σ and π content of p1/2 and p3/2 spinors

Premises. One electron occupies a p shell, standing for In 5p¹ in InH or InCl, with z along the bond. The spinors have two components and share one radial function. The orbitals p₀ (σ) and p₊₁, p₋₁ (π) have Condon–Shortley phases, α and β denote spin up and down, and angular momenta are in units of ħ. The partner atom enters as a spin-free axial field that puts σ below π by Δ:

Ĥ = ζ l·s − Δ|p₀⟩⟨p₀|, with spin–orbit constant ζ > 0.

Why two functions suffice. Ĥ conserves m = mₗ + mₛ. For m = 3/2 there is one function, p₊₁α, so p3/2(m=3/2) is pure π at every Δ. Negative m gives Kramers partners with the same weights and densities. For m = 1/2 the basis is p₀α, p₊₁β. Using l·s = l_z s_z + (l₊s₋ + l₋s₊)/2 and l₊p₀ = √2 p₊₁ gives the matrix, by rows,

Ĥ = [[−Δ, ζ/√2], [ζ/√2, −ζ/2]].

Where the thirds come from. At Δ = 0 the eigenvalues are −ζ and ζ/2, which l·s = [j(j+1) − 11/4]/2 identifies as j = 1/2 and 3/2. The eigenvectors are

p1/2(m=1/2) = −√(1/3) p₀α + √(2/3) p₊₁β,
p3/2(m=1/2) = √(2/3) p₀α + √(1/3) p₊₁β.

The first is 1/3 σ and 2/3 π, the second 2/3 σ and 1/3 π. This is the l = 1 case of the general Clebsch–Gordan σ weights at |m| = 1/2: l/(2l+1) for j = l − 1/2 and (l+1)/(2l+1) for j = l + 1/2.

Why p1/2 is round. Orthogonality of α and β removes the cross term from the density. With θ measured from the bond, the angular factors |p₀|² = 3cos²θ/(4π) and |p₊₁|² = 3sin²θ/(8π) therefore add with the weights above:

p1/2: (cos²θ + sin²θ)/(4π) = 1/(4π),
p3/2, |m| = 1/2: (1 + 3cos²θ)/(8π),
p3/2, |m| = 3/2: 3sin²θ/(8π).

The last two sum to a constant, so a filled p3/2 subshell is spherical too.

What the bond changes. For general Δ,

E± = −(Δ + ζ/2)/2 ± R/2, where R = √[(Δ − ζ/2)² + 2ζ²].

The lower state is −√w p₀α + √(1−w) p₊₁β, with σ weight

w = [1 + (Δ − ζ/2)/R]/2.

Its squared overlap with p1/2 is

P = [√(w/3) + √(2(1−w)/3)]².

At Δ = ζ, P = 8/9 and w = 2/3: a p3/2 admixture of 1/9 doubles the σ weight, because amplitudes add before squaring.

What the weight does to the energy. The stabilisation relative to the free p1/2 level is G = −ζ − E₋, and the Hellmann–Feynman theorem gives dG/dΔ = w. A weak field thus yields G ≈ Δ/3. As Δ/ζ → ∞, w → 1, P → 1/3 and G − Δ → −ζ: becoming pure σ costs the atomic spin–orbit stabilisation ζ.

Numbers. Assume ζ = 0.3 eV and the three fields below; the results belong to the model, not to InH or InCl.

Δ (eV) | w | P | G (eV) | Δ/3 (eV)
0.03 | 0.364 | 0.999 | 0.0105 | 0.0100
0.3 | 0.667 | 0.889 | 0.150 | 0.100
1.5 | 0.977 | 0.482 | 1.23 | 0.500

The thirds describe states of definite j. The lower level approaches them for |Δ| ≪ ζ, whereas in the strongest field listed it is more than 9/10 σ and less than half p1/2.

The passage of the lower state from p1/2 to pure σ is traced by plotting w and P against Δ on a logarithmic axis, with ζ = 0.3 eV held fixed. The σ weight rises from 1/3 towards 1, while the p1/2 weight falls from 1 towards 1/3. The rise comes first: at Δ = ζ, w has already doubled while P is still 8/9.

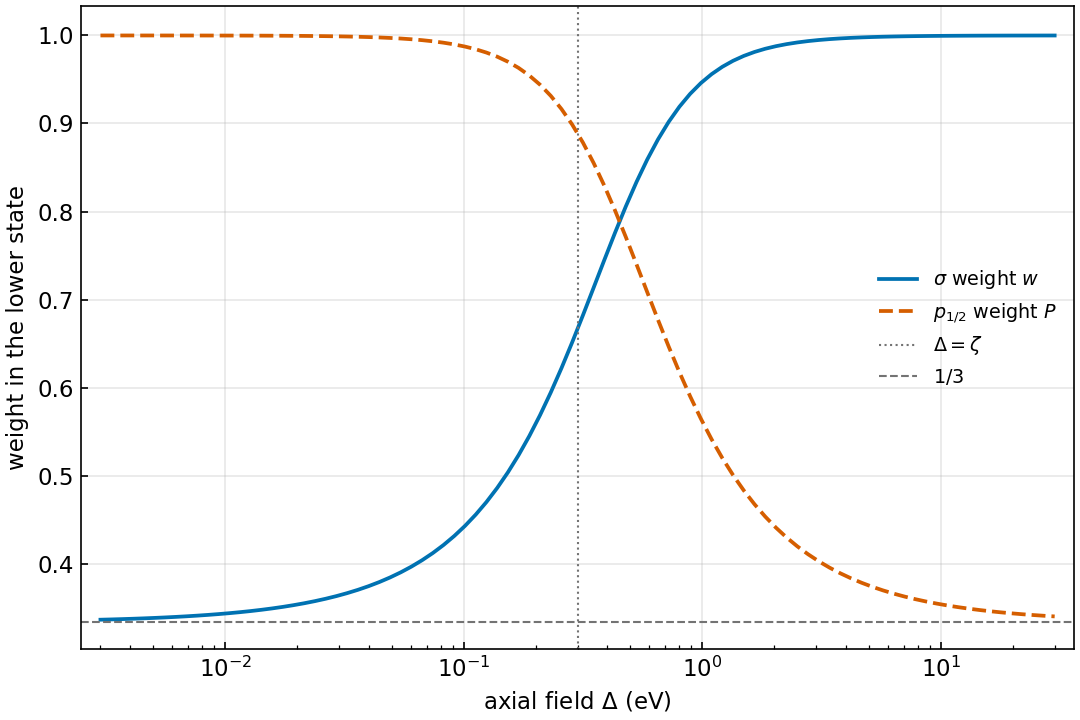

